\section*{Arsenic-cluster dissolution at 1300$\,^\circ$C: activation against diffusion}

\subsection*{Problem}

A silicon model structure holds two separate arsenic layers.
\begin{itemize}
\item Layer C: all arsenic clustered and inactive at $t=0$. Active fraction after the anneal: $F$.
\item Layer M: a dilute, unclustered marker. Increase of its depth variance during the anneal: $S$.
\end{itemize}
Three pieces are annealed without melting, each with a rectangular temperature pulse of dwell time $t$. The data are made for the exercise and rounded.

\begin{center}
\begin{tabular}{cccc}
temperature ($^\circ$C) & $t$ (ms) & $F$ & $S$ (nm$^2$)\\ \hline
1100 & 400 & 0.61 & 10.7\\
1200 & 25 & 0.64 & 6.9\\
1300 & 2 & 0.63 & 4.1
\end{tabular}
\end{center}

Standard errors, all independent: $\sigma_F=0.02$, $\sigma_S=0.3$ nm$^2$, $\sigma_T=10$ K, and $\sigma_t/t=0.05$.

Wanted: the activation energies and prefactors of dissolution and diffusion, their errors, and the sign of the temperature dependence of diffusion at fixed activation. Use the first and third anneals for the inference and the second as a check.

\subsection*{Model}

Premises: irreversible first-order dissolution; released arsenic is active; constant prefactors; uniform $D$ during each pulse; both layers far from boundaries. With $\beta=1/(k_BT)$,
\begin{equation}
k=k_0e^{-E_a\beta},\qquad D=D_0e^{-E_d\beta}.
\end{equation}
Dissolution gives $F=1-e^{-kt}$, hence
\begin{equation}
L\equiv\ln\frac{1}{1-F}=kt .
\label{eq:L}
\end{equation}
The variance of the marker grows at the rate $2D$, hence
\begin{equation}
S=2Dt .
\label{eq:S}
\end{equation}
Eliminate $t$:
\begin{equation}
q\equiv\frac{S}{2L}=\frac{D}{k}=\frac{D_0}{k_0}\,e^{\Delta\beta},
\qquad \Delta\equiv E_a-E_d .
\label{eq:q}
\end{equation}
The diffusion cost of a chosen fraction $F$ is therefore
\begin{equation}
(Dt)_F=\frac{D_0}{k_0}\ln\frac{1}{1-F}\;e^{\Delta/(k_BT)},
\qquad
\frac{d\ln(Dt)_F}{dT}=-\frac{\Delta}{k_BT^2}.
\label{eq:cost}
\end{equation}
At fixed $F$ the cost falls with temperature if and only if $E_a>E_d$. The data must decide the sign of $\Delta$.

\subsection*{Inversion}

Indices 1, 2, 3 follow the table rows. From \eqref{eq:q},
\begin{equation}
\Delta=\frac{\ln(q_1/q_3)}{\beta_1-\beta_3},\qquad
\ln\frac{D_0}{k_0}=\ln q_3-\Delta\beta_3 .
\label{eq:inv}
\end{equation}
Logarithms of dimensional quantities refer to their numerical values in the stated units.

Values: $q_1=5.68$ nm$^2$ and $q_3=2.06$ nm$^2$, so
\begin{equation}
\Delta=0.94\ \mathrm{eV},\qquad
\ln\frac{D_0/k_0}{\mathrm{nm}^2}=-6.2.
\end{equation}
No dwell time has entered. The separate energies do need it. With $k_i=L_i/t_i$ and $D_i=S_i/(2t_i)$,
\begin{equation}
E_a=\frac{\ln(k_3/k_1)}{\beta_1-\beta_3}=4.98\ \mathrm{eV},\qquad
E_d=\frac{\ln(D_3/D_1)}{\beta_1-\beta_3}=4.04\ \mathrm{eV}.
\end{equation}
The prefactors follow from $\ln k_0=\ln k_3+E_a\beta_3$ and $\ln D_0=\ln D_3+E_d\beta_3$:
\begin{equation}
\ln\frac{k_0}{\mathrm{s}^{-1}}=43.0,\qquad
\ln\frac{D_0}{\mathrm{cm^2\,s^{-1}}}=4.5.
\end{equation}

\subsection*{Errors}

Work to first order; $\delta$ means recorded minus true value.

\paragraph{Active fraction.} From \eqref{eq:L},
\begin{equation}
\frac{\delta L}{L}=\frac{\delta F}{(1-F)L}.
\end{equation}
For given $\sigma_F$ this is smallest where $-u\ln u$ is largest, with $u=1-F$. The condition $-\ln u-1=0$ gives $F=1-1/e$.

\paragraph{Temperature.} $\delta\beta=-\beta\,\delta T/T$, so $\sigma_\beta=\beta\sigma_T/T$. The line $\ln q=\ln(D_0/k_0)+\Delta\beta$ is read at the recorded $\beta$, not the true one. The effective error of a point on it is
\begin{equation}
\eta_i=\frac{\delta S_i}{S_i}-\frac{\delta L_i}{L_i}-\Delta\,\delta\beta_i .
\end{equation}
Its variance is
\begin{equation}
w_i=\left(\frac{\sigma_S}{S_i}\right)^2+\left[\frac{\sigma_F}{(1-F_i)L_i}\right]^2+(\Delta\,\sigma_{\beta,i})^2 .
\end{equation}
The line through two points then has the errors
\begin{equation}
\delta\Delta=\frac{\eta_1-\eta_3}{\beta_1-\beta_3},\qquad
\delta\ln\frac{D_0}{k_0}=\frac{\beta_1\eta_3-\beta_3\eta_1}{\beta_1-\beta_3}.
\label{eq:lineerr}
\end{equation}
Since $\eta_1$ and $\eta_3$ are independent,
\begin{equation}
\sigma_\Delta=\frac{\sqrt{w_1+w_3}}{\beta_1-\beta_3}=0.12\ \mathrm{eV},
\end{equation}
and the standard error of $\ln(D_0/k_0)$ is 1.0.

\paragraph{Separate parameters.} The same argument for $\ln k$ and $\ln D$ replaces $w_i$ by
\begin{align}
w_i^{(a)}&=\left[\frac{\sigma_F}{(1-F_i)L_i}\right]^2+\left(\frac{\sigma_t}{t_i}\right)^2+(E_a\sigma_{\beta,i})^2,\\
w_i^{(d)}&=\left(\frac{\sigma_S}{S_i}\right)^2+\left(\frac{\sigma_t}{t_i}\right)^2+(E_d\sigma_{\beta,i})^2 .
\end{align}
Results: $\sigma_{E_a}=0.37$ eV and $\sigma_{E_d}=0.31$ eV. The standard errors of $\ln k_0$ and $\ln D_0$ are 2.9 and 2.4.

\paragraph{Correlation.} Both layers share one pulse, hence one $\delta t_i$ and one $\delta T_i$. This gives
\begin{equation}
\mathrm{cov}(E_a,E_d)=\frac{1}{(\beta_1-\beta_3)^2}\sum_{i=1,3}\left[\left(\frac{\sigma_t}{t_i}\right)^2+E_aE_d\,\sigma_{\beta,i}^2\right],
\end{equation}
and $\sigma_\Delta^2=\sigma_{E_a}^2+\sigma_{E_d}^2-2\,\mathrm{cov}(E_a,E_d)$. Dropping the covariance would give 0.48 eV for the error of $\Delta$, and $\Delta$ would stand 2.0 standard errors above zero. With the covariance it stands 7.7 above zero. The sign is settled by the ratio $S/L$ from each piece, although $\sigma_{E_a}$ and $\sigma_{E_d}$ are each larger than $\sigma_\Delta$.

\subsection*{Check with the second anneal}

Let $p=(\beta_2-\beta_3)/(\beta_1-\beta_3)$. The fitted line predicts
\begin{equation}
\ln q_2^{\rm fit}=p\ln q_1+(1-p)\ln q_3 .
\end{equation}
The residual $r=\ln q_2-\ln q_2^{\rm fit}$ has the error $\eta_2-p\eta_1-(1-p)\eta_3$, so
\begin{equation}
\sigma_r^2=w_2+p^2w_1+(1-p)^2w_3 .
\end{equation}
Values: $r=0.02$, $\sigma_r=0.11$. The residual is smaller than its standard error; the second anneal agrees with the inferred line.

The inferred line rises with $\beta$, that is, towards lower temperature, and the point of the second anneal lies almost on it. Plotted is $q=S/(2L)$ on a logarithmic scale against $\beta$, so that the slope of the line is $\Delta$. The line passes through the first and third anneals by construction; only the second point tests it.

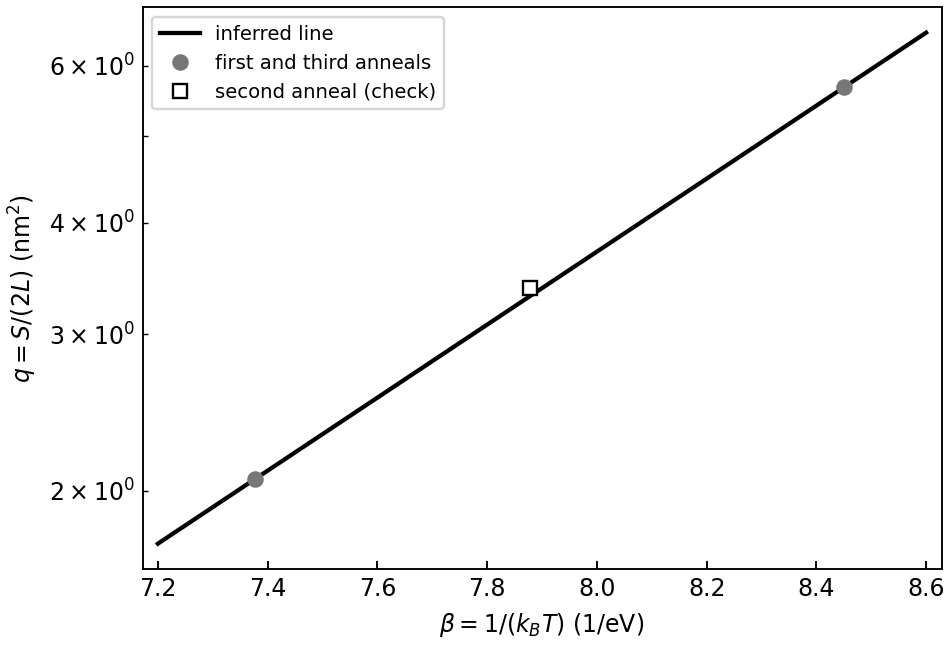

\subsection*{Consequence for the anneal}

Target: $F=0.95$. From \eqref{eq:L} and \eqref{eq:cost}:

\begin{center}
\begin{tabular}{ccc}
temperature ($^\circ$C) & required $t$ (ms) & $Dt$ (nm$^2$)\\ \hline
1100 & 1270 & 17.0\\
1300 & 6.03 & 6.18
\end{tabular}
\end{center}

The hot anneal costs 0.36 times the diffusion of the cooler one. By \eqref{eq:lineerr} this factor has the relative standard error $\sqrt{w_1+w_3}=0.13$.

\paragraph{Broadening of layer C.} Take clusters as immobile and released arsenic as having the marker's $D$. At time $s$ the fraction $1-e^{-ks}$ of the dose moves, so the variance of the total arsenic profile grows by
\begin{equation}
S_C=2D\int_0^t\left(1-e^{-ks}\right)ds=\frac{2D}{k}\,(L-F).
\end{equation}
At fixed $F$ the bracket is fixed, and $S_C$ carries the same factor $e^{\Delta/(k_BT)}$ as $Dt$. The criterion $E_a>E_d$ is unchanged. For the target at 1300$\,^\circ$C, $S_C=8.44$ nm$^2$, against $2Dt=12.4$ nm$^2$ for the marker.